# Scattering phases of a chaotic cavity as a Coulomb gas

The system is a model: electrons in a semiconductor layer, confined by gates to a cavity that leads connect to the outside. Two routes lead to the joint density of its scattering phases. At each **Predict**, cover the lines below it and write down your own next step.

## 1. The system and the claim

Incoming and outgoing modes carry unit current, and current is conserved, so the scattering matrix $S$ is unitary. Its eigenvalues are $e^{i\theta_1},\dots,e^{i\theta_N}$. Three symmetry classes are considered:

- $\beta=1$: time reversal holds and spin is conserved. One spin direction is treated, and $S=S^T$.
- $\beta=2$: time reversal is broken, and $S$ has no further constraint.
- $\beta=4$: time reversal holds and spin-orbit coupling breaks spin rotation. $S$ is a $2N\times2N$ matrix, read as $N\times N$ blocks of size 2. It obeys $S=S^R$, where $S^R=\Sigma S^T\Sigma$ and $\Sigma=1_N\otimes\sigma_y$. Each phase occurs twice (a Kramers pair).

For $\beta=1$ let $S^R$ mean $S^T$. For $\beta=4$ let $\mathrm{tr}$ and products over phases count each pair once. The bases of outgoing modes are chosen so that time reversal takes the stated form.

**Premise (circular ensemble).** The statistics of $S$ do not change when reflectionless mode mixers are put in the leads. For $\beta=1,4$ this means invariance under $S\to U^RSU$ for every unitary $U$. For $\beta=2$ it means invariance under $S\to VSU$ for all unitary $V,U$.

Every allowed $S$ can be reached from the unit matrix by such a map, and the maps form a compact group. The invariant probability measure is therefore unique.

**Claim.** The joint density of the phases on $[0,2\pi)^N$ is

$$P(\theta_1,\dots,\theta_N)=\frac1{Z}\prod_{n<m}\left|e^{i\theta_n}-e^{i\theta_m}\right|^{\beta}.$$

Equivalently,

$$P=\frac{e^{-\beta W}}{Z},\qquad W=-\sum_{n<m}\ln\left|e^{i\theta_n}-e^{i\theta_m}\right|.$$

This is the Boltzmann weight of $N$ equal charges on the unit circle, with logarithmic repulsion and dimensionless temperature $1/\beta$.

## 2. First route: measure the volume

**Predict.** We need a volume element that mode mixers leave unchanged. Which squared length of a small change $dS$ would provide one?

Take

$$ds^2=\mathrm{tr}\,(dS\,dS^\dagger).$$

Under $S\to VSU$ the unitary factors cancel inside the trace. The case $V=U^R$ is included. The volume element built from $ds^2$ is thus invariant, and by uniqueness it is the ensemble's measure up to a constant.

Now diagonalise,

$$S=\psi\,e^{i\Theta}\psi^\dagger,\qquad \Theta=\mathrm{diag}(\theta_1,\dots,\theta_N).$$

Here $\psi$ is real orthogonal for $\beta=1$, unitary for $\beta=2$ and unitary symplectic for $\beta=4$. In the last case its blocks are real quaternions, $q=q_0+i(q_1\sigma_x+q_2\sigma_y+q_3\sigma_z)$ with real $q_a$, and $|q|^2=\sum_a q_a^2$.

Set $A=\psi^\dagger d\psi$. Since $\psi^\dagger\psi=1$, $A$ is anti-Hermitian, and

$$\psi^\dagger\,dS\,\psi=i\,e^{i\Theta}d\Theta+A\,e^{i\Theta}-e^{i\Theta}A .$$

**Predict.** What are the diagonal and off-diagonal elements of the right-hand side?

The commutator has no diagonal part, because $e^{i\theta_n}$ commutes with the element $A_{nn}$. Hence

$$(\psi^\dagger dS\,\psi)_{nn}=i\,e^{i\theta_n}d\theta_n,\qquad (\psi^\dagger dS\,\psi)_{nm}=A_{nm}\left(e^{i\theta_m}-e^{i\theta_n}\right)\quad(n\ne m).$$

Summing the squared moduli gives

$$ds^2=\sum_n d\theta_n^2+2\sum_{n<m}r_{nm}^2\,|A_{nm}|^2,\qquad r_{nm}=\left|e^{i\theta_n}-e^{i\theta_m}\right|=2\left|\sin\frac{\theta_n-\theta_m}{2}\right|.$$

**Predict.** How many independent lengths does one pair $(n,m)$ contribute to the volume?

The element $A_{nm}$ has $\beta$ real components: one for a real number, two for a complex number, four for a real quaternion. Each contributes a length $\sqrt2\,r_{nm}$ times a differential of the eigenvector coordinates. The diagonal elements $A_{nn}$ do not appear in $ds^2$. They describe changes of $\psi$ that leave $S$ fixed, and a choice of representative $\psi$ removes them.

The form $ds^2$ has no cross terms, so the volume is the product of the lengths:

$$d\mu(S)\propto\prod_{n<m}r_{nm}^{\beta}\;\prod_n d\theta_n\;\times\;(\text{eigenvector measure}).$$

The last factor contains no $\theta_n$. Integrating over the eigenvectors gives a constant, and the claim follows. Matrices with coinciding phases form a set of lower dimension and carry no volume.

**Try it for $N=2$, $\beta=1$.** Let $\psi$ be a rotation by $\varphi$. Then $|A_{12}|^2=d\varphi^2$, the metric determinant is $2r_{12}^2$, and the volume density is $\sqrt2\,r_{12}$. The first power of $r_{12}$ is the announced $\beta=1$.

## 3. Second route: let the phases diffuse

This route computes no volume element. It shakes the cavity by small random steps and asks which density is in equilibrium with them.

### A step that respects the ensemble

Write $S=VU$. For $\beta=1,4$ let $U$ be drawn from the invariant (Haar) measure of the unitary group, and put $V=U^R$. For $\beta=2$ let $V$ and $U$ be drawn independently from that measure. In each case $S$ has the invariance of the premise. Define

$$S'=V\,e^{i\varepsilon K}\,U,$$

with small $\varepsilon$ and a random Hermitian $K$, independent of $U$ and $V$. $K$ is real symmetric, complex Hermitian or real-quaternion Hermitian for $\beta=1,2,4$, with density

$$\rho(K)\propto\exp\left(-\frac{\beta}{4}\,\mathrm{tr}\,K^2\right).$$

In the exponent a diagonal element enters as $-\beta K_{nn}^2/4$ and a pair as $-\beta|K_{nm}|^2/2$. The averages are therefore

$$\langle K_{nn}\rangle=0,\qquad \langle K_{nn}K_{mm}\rangle=\frac{2}{\beta}\,\delta_{nm},\qquad \langle|K_{nm}|^2\rangle=1\quad(n\neq m).$$

The last value is the sum of $\beta$ components of variance $1/\beta$.

**Predict.** If you are shown the pair $(S,S')$, can you tell which came first?

You cannot. Put $U'=e^{i\varepsilon K/2}U$ and $V'=Ve^{i\varepsilon K/2}$. For $\beta=1,4$ the relation $V'=U'^R$ holds, since $K^R=K$. Then

$$S'=V'U',\qquad S=V'\,e^{-i\varepsilon K}\,U'.$$

The primed matrices have the same law as the unprimed ones and are independent of $K$. Also, $K$ and $-K$ are equally likely. Thus $(S,S')$ and $(S',S)$ have the same law, and for smooth functions $f,g$

$$\langle g(S)\,[f(S')-f(S)]\rangle=\langle f(S)\,[g(S')-g(S)]\rangle. \tag{1}$$

### How the phases move

$S'$ has the same eigenvalues as $US'U^{-1}=Me^{i\varepsilon K}$ with $M=UV$, and $M$ has the eigenvalues of $S$. For $\beta=1,4$, $M=UU^R$ equals its own $M^R$. A matrix $\psi$ of the class used in Section 2 diagonalises $M$. The density $\rho$ does not change under $K\to\psi^\dagger K\psi$, so we may study $e^{i\Theta}e^{i\varepsilon K}$ with the same statistics of $K$.

To second order the perturbation is $X=e^{i\Theta}(i\varepsilon K-\varepsilon^2K^2/2)$. For distinct phases, perturbation theory gives

$$\delta\lambda_n=X_{nn}+\sum_{m\ne n}\frac{X_{nm}X_{mn}}{\lambda_n-\lambda_m},\qquad \lambda_n=e^{i\theta_n}.$$

For $\beta=4$ we have $K_{nm}K_{mn}=|K_{nm}|^2\,1$, and $K_{nn}$ is a real multiple of the unit block, so the Kramers pair moves together. Collecting terms,

$$\frac{\delta\lambda_n}{\lambda_n}=i\varepsilon K_{nn}-\frac{\varepsilon^2}{2}K_{nn}^2-\varepsilon^2\sum_{m\neq n}|K_{nm}|^2\left[\frac12+\frac{e^{i\theta_m}}{e^{i\theta_n}-e^{i\theta_m}}\right].$$

**Predict.** The eigenvalue has to stay on the unit circle. What must be true of the square bracket?

It must be imaginary, and it is:

$$\frac12+\frac{e^{i\theta_m}}{e^{i\theta_n}-e^{i\theta_m}}=-\frac{i}{2}\cot\frac{\theta_n-\theta_m}{2}.$$

Take $\delta\theta_n=-i\ln(1+\delta\lambda_n/\lambda_n)$ to second order. The terms in $K_{nn}^2$ cancel, leaving

$$\delta\theta_n=\varepsilon K_{nn}+\frac{\varepsilon^2}{2}\sum_{m\ne n}|K_{nm}|^2\cot\frac{\theta_n-\theta_m}{2}.$$

Now average over $K$:

$$\langle\delta\theta_n\rangle=\varepsilon^2F_n,\qquad F_n=\frac12\sum_{m\ne n}\cot\frac{\theta_n-\theta_m}{2},\qquad \langle\delta\theta_n\delta\theta_m\rangle=\frac{2\varepsilon^2}{\beta}\,\delta_{nm},$$

to order $\varepsilon^2$. A smooth function $f$ of the phases, supported away from coincidences, therefore changes on average by $\varepsilon^2\mathcal Lf$, with

$$\mathcal L=\sum_n\left(\frac1\beta\,\partial_n^2+F_n\,\partial_n\right),\qquad \partial_n=\frac{\partial}{\partial\theta_n}.$$

### Equilibrium fixes the density

Divide (1) by $\varepsilon^2$ and let $\varepsilon\to0$:

$$\int P\,(g\,\mathcal Lf-f\,\mathcal Lg)\,d^N\theta=0. \tag{2}$$

**Predict.** Which choice of $f$ isolates a single phase $\theta_k$?

Let $g$ be supported in a small neighbourhood of a configuration with distinct phases, and take $f=\theta_kg$ there. Extend both symmetrically to the other labellings of the phases, which contribute equally. Direct differentiation gives

$$g\,\mathcal L(\theta_kg)-\theta_kg\,\mathcal Lg=g^2F_k+\frac1\beta\,\partial_k(g^2).$$

Insert this in (2) and integrate by parts. The boundary term vanishes with $g$:

$$\int g^2\left(F_kP-\frac1\beta\,\partial_kP\right)d^N\theta=0.$$

Since $g$ is an arbitrary local function, the bracket vanishes at each configuration of distinct phases. Where $P>0$,

$$\partial_k\ln P=\beta F_k=\frac{\beta}{2}\sum_{m\ne k}\cot\frac{\theta_k-\theta_m}{2}.$$

**Predict.** Which function has this gradient?

From $\partial_\theta\ln|2\sin(\theta/2)|=\tfrac12\cot(\theta/2)$ it follows that $F_k=-\partial_kW$, and therefore

$$\ln P=-\beta W+\text{constant}.$$

The linear equation for $P$ makes $Pe^{\beta W}$ locally constant, whether or not $P>0$ was assumed. Any $N$ distinct points on a circle can be slid to equal spacing without a collision, so the constant is the same for all configurations. This is the claim again.

The Coulomb gas is now visible as dynamics. The charges drift with unit mobility under the force $-\partial_kW$ and diffuse with constant $1/\beta$. By the Einstein relation, diffusion constant over mobility is the temperature, $1/\beta$.

## 4. Put the result to work

**Normalisation.** Dyson's circular integral gives

$$Z=(2\pi)^N\,\frac{\Gamma(1+\beta N/2)}{\Gamma(1+\beta/2)^N}.$$

**Two phases.** Let $N=2$: two leads with one mode each, where for $\beta=4$ a mode means a Kramers pair. The difference $s=\theta_1-\theta_2$, taken modulo $2\pi$, has density

$$p_\beta(s)=\frac{\Gamma(1+\beta/2)^2}{2\pi\,\Gamma(1+\beta)}\left(2\sin\frac s2\right)^\beta,\qquad 0<s<2\pi .$$

**Predict.** How does the chance that the two phases lie within an arc $w$ of each other change with $\beta$?

That chance is $Q_\beta=2\int_0^wp_\beta(s)\,ds$ for $w<\pi$. Integration gives the formulas below, evaluated at $w=\pi/6$. The first row is for two independent uniform phases.

| Case | $Q_\beta(w)$ | Value at $w=\pi/6$ |
|---|---|---|
| independent | $w/\pi$ | 0.167 |
| $\beta=1$ | $1-\cos(w/2)$ | 0.0341 |
| $\beta=2$ | $(w-\sin w)/\pi$ | 0.00751 |
| $\beta=4$ | $(6w-8\sin w+\sin2w)/(6\pi)$ | 4.04 × 10⁻⁴ |

The values fall down the table: at this $w$, the colder gas has fewer close pairs.

Does this order hold for other arcs too? The chance $Q_\beta(w)$ for $N=2$ is plotted against $w$ on logarithmic axes, with the arc of the table marked. The order is the same at every plotted $w<\pi$: the curves spread apart towards small arcs, where stronger repulsion makes the chance fall more steeply, and they meet at $w=\pi$, an arc that takes in every pair.

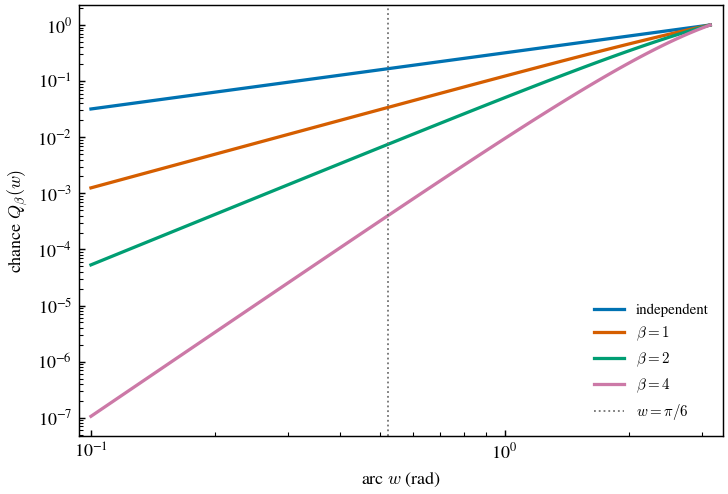

**A check without eigenvalues.** For $\beta=1$, $N=2$, compute $\langle|\mathrm{tr}\,S|^2\rangle$ twice.

From the matrix $S=U^TU$ we have $S_{nn}=U_{1n}^2+U_{2n}^2$. Independent phase changes of the rows and columns of $U$ remove all cross terms. Each $|U_{kn}|^2$ is uniform on $(0,1)$, so $\langle|U_{kn}|^4\rangle=1/3$. The four elements add up to $4/3$.

From the phases, $|\mathrm{tr}\,S|^2=4\cos^2(s/2)$ and $p_1=\tfrac14\sin(s/2)$, so

$$\int_0^{2\pi}\cos^2\frac s2\,\sin\frac s2\,ds=\frac43 .$$

**From phases to energies.** Replace $S$ by a Hermitian $H$ of the same symmetry class as $K$, with matrix density proportional to $\exp[-\beta\,\mathrm{tr}\,V(H)]$. Let $V$ be a dimensionless function that makes this density normalisable, and measure energies in a fixed unit.

**Predict.** What replaces $r_{nm}$ in the first route?

With $H=\psi E\psi^\dagger$, the off-diagonal elements of $\psi^\dagger dH\,\psi$ are $A_{nm}(E_m-E_n)$. Hence $r_{nm}$ becomes $|E_n-E_m|$, and

$$P(E_1,\dots,E_N)\propto\exp\left\{-\beta\left[\sum_nV(E_n)-\sum_{n<m}\ln|E_n-E_m|\right]\right\}.$$

The gas now lives on a line in the potential $V$. On the circle the premise of invariance leaves no such potential.

## 5. What each route assumes

**Both routes** assume a unitary $S$ in one of the three symmetry classes, the invariance under mode mixers, and the diagonalisation of $S$ by a matrix $\psi$ of the matching class.

**The first route** also assumes:

- that the invariant measure is unique, so that the volume element of $ds^2$ may stand for it;
- that phases and eigenvector coordinates are valid local coordinates, which holds where the phases are distinct.

It uses no dynamics and no perturbation theory.

**The second route** also assumes:

- that $S$ can be built from Haar-distributed unitary factors, which makes the random step reversible;
- that second-order perturbation theory holds as $\varepsilon\to0$ at distinct phases;
- that $P$ is differentiable at distinct phases.

It uses no Jacobian, and the Gaussian law of $K$ is a tool of the proof: $K$ does not appear in the resulting density.